\section*{Electron energy and deflection parameter from undulator wavelengths}

\textbf{Model.} In a planar undulator of period $\lambda_u$ and peak field $B_0$, an electron of Lorentz factor $\gamma$ has
\begin{equation}
\frac{v_x}{c}=\frac{K}{\gamma}\cos\frac{2\pi z}{\lambda_u},\qquad K=\frac{eB_0\lambda_u}{2\pi m_e c}.
\end{equation}
At angle $\theta$ to the axis, waves from successive periods add in phase at the fundamental if
\begin{equation}
\lambda=\int_0^{\lambda_u}\frac{c\,dz}{v_z}-\lambda_u\cos\theta .
\end{equation}
Premises: $\gamma\gg1$, $K/\gamma\ll1$, $\theta\ll1$. Then $c/v_z\simeq1+[1+K^2\cos^2(2\pi z/\lambda_u)]/(2\gamma^2)$ and $\cos\theta\simeq1-\theta^2/2$, so
\begin{equation}
\lambda=\frac{\lambda_u}{2\gamma^2}\left(1+\frac{K^2}{2}+\gamma^2\theta^2\right).
\end{equation}

\textbf{Problem.} An electromagnetic undulator has $\lambda_u=$ 20 mm and $B_0$ proportional to its coil current $I$. It is to emit at 6.7 nm for $I_0=$ 400 A. On-axis readings, made for this exercise and rounded:

\begin{center}
\begin{tabular}{c|ccccc}
$I$ (A) & 100 & 200 & 300 & 400 & 500\\ \hline
$\lambda$ (nm) & 4.61 & 5.02 & 5.73 & 6.70 & 7.96
\end{tabular}
\end{center}

The wavelength errors, rounding included, are independent with zero mean and standard deviation $\sigma=$ 0.01 nm. Currents and $\lambda_u$ are taken as error-free. Find $\gamma$, the electron energy $E$, and $K_0=K(I_0)$, with standard errors.

\textbf{Inversion.} Put $x=(I/I_0)^2$. Since $K^2=K_0^2x$, the on-axis wavelength is a straight line:
\begin{equation}
\lambda=a+bx,\qquad a=\frac{\lambda_u}{2\gamma^2},\qquad b=\frac{aK_0^2}{2}.
\end{equation}
Hence
\begin{equation}
\gamma=\sqrt{\frac{\lambda_u}{2a}},\qquad K_0=\sqrt{\frac{2b}{a}},\qquad E=\gamma m_ec^2 .
\end{equation}
With $S=\sum_i(x_i-\bar x)^2$, least squares gives
\begin{equation}
b=\frac1S\sum_i(x_i-\bar x)\lambda_i,\qquad a=\bar\lambda-b\bar x .
\end{equation}
Result: $a=$ 4.468 nm, $b=$ 2.235 nm. Each residual is smaller than $\sigma$.

The on-axis wavelength $\lambda$ is plotted against $x=(I/I_0)^2$ for $\lambda_u=$ 20 mm and $I_0=$ 400 A, with the five readings as points and the least-squares result as a line. The readings follow the straight line, whose extrapolation to $x=0$ gives $a$ and whose rise from there to $x=1$ is $b$.

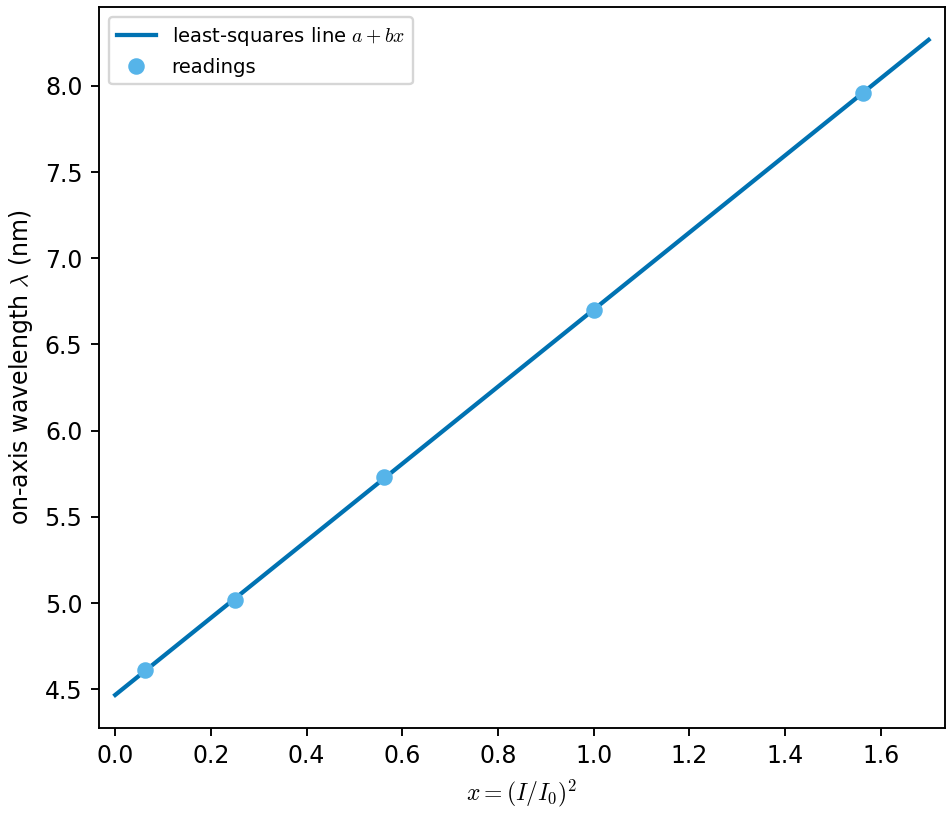

\textbf{Errors.} Because $\sum_i(x_i-\bar x)=0$, $\bar\lambda$ and $b$ are uncorrelated. For $N=5$ readings,
\begin{equation}
\sigma_b^2=\frac{\sigma^2}{S},\quad
\sigma_a^2=\sigma^2\left(\frac1N+\frac{\bar x^2}{S}\right),\quad
\mathrm{cov}(a,b)=-\frac{\sigma^2\bar x}{S}.
\end{equation}
To first order, $\delta\gamma/\gamma=-\delta a/(2a)$ and $\delta K_0/K_0=\frac12(\delta b/b-\delta a/a)$. Therefore
\begin{equation}
\frac{\sigma_\gamma}{\gamma}=\frac{\sigma_a}{2a},\qquad
\frac{\sigma_{K_0}}{K_0}=\frac12\sqrt{\frac{\sigma_a^2}{a^2}+\frac{\sigma_b^2}{b^2}-\frac{2\,\mathrm{cov}(a,b)}{ab}} .
\end{equation}
The covariance is negative, so it enlarges the error of $K_0$.

\textbf{Answer.}
\begin{itemize}
\item $\gamma=$ 1496.1 $\pm$ 1.2
\item $E=$ 764.5 $\pm$ 0.6 MeV
\item $K_0=$ 1.0002 $\pm$ 0.0025
\end{itemize}
The fitted wavelength at $I_0$ is $a+b=$ 6.702 $\pm$ 0.005 nm, which agrees with the target within one standard error.

\textbf{Systematic errors.} A common scale error, $\lambda_i\to(1+\epsilon)\lambda_i$, leaves $K_0$ unchanged and shifts $\gamma$ by the fraction $-\epsilon/2$ to first order. An unnoticed fixed angle $\theta$ adds $\lambda_u\theta^2/2$ to $a$ and leaves $b$ unchanged. Both inferred parameters then come out low by the same factor:
\begin{equation}
\frac{\gamma_{\rm inf}}{\gamma}=\frac{K_{0,\rm inf}}{K_0}=\frac{1}{\sqrt{1+\gamma^2\theta^2}} .
\end{equation}
For $\theta=$ 50 $\mu$rad and a true $\gamma$ equal to the fitted value, the shift is 0.28\%. This exceeds the statistical error of $\gamma$, 0.081\%.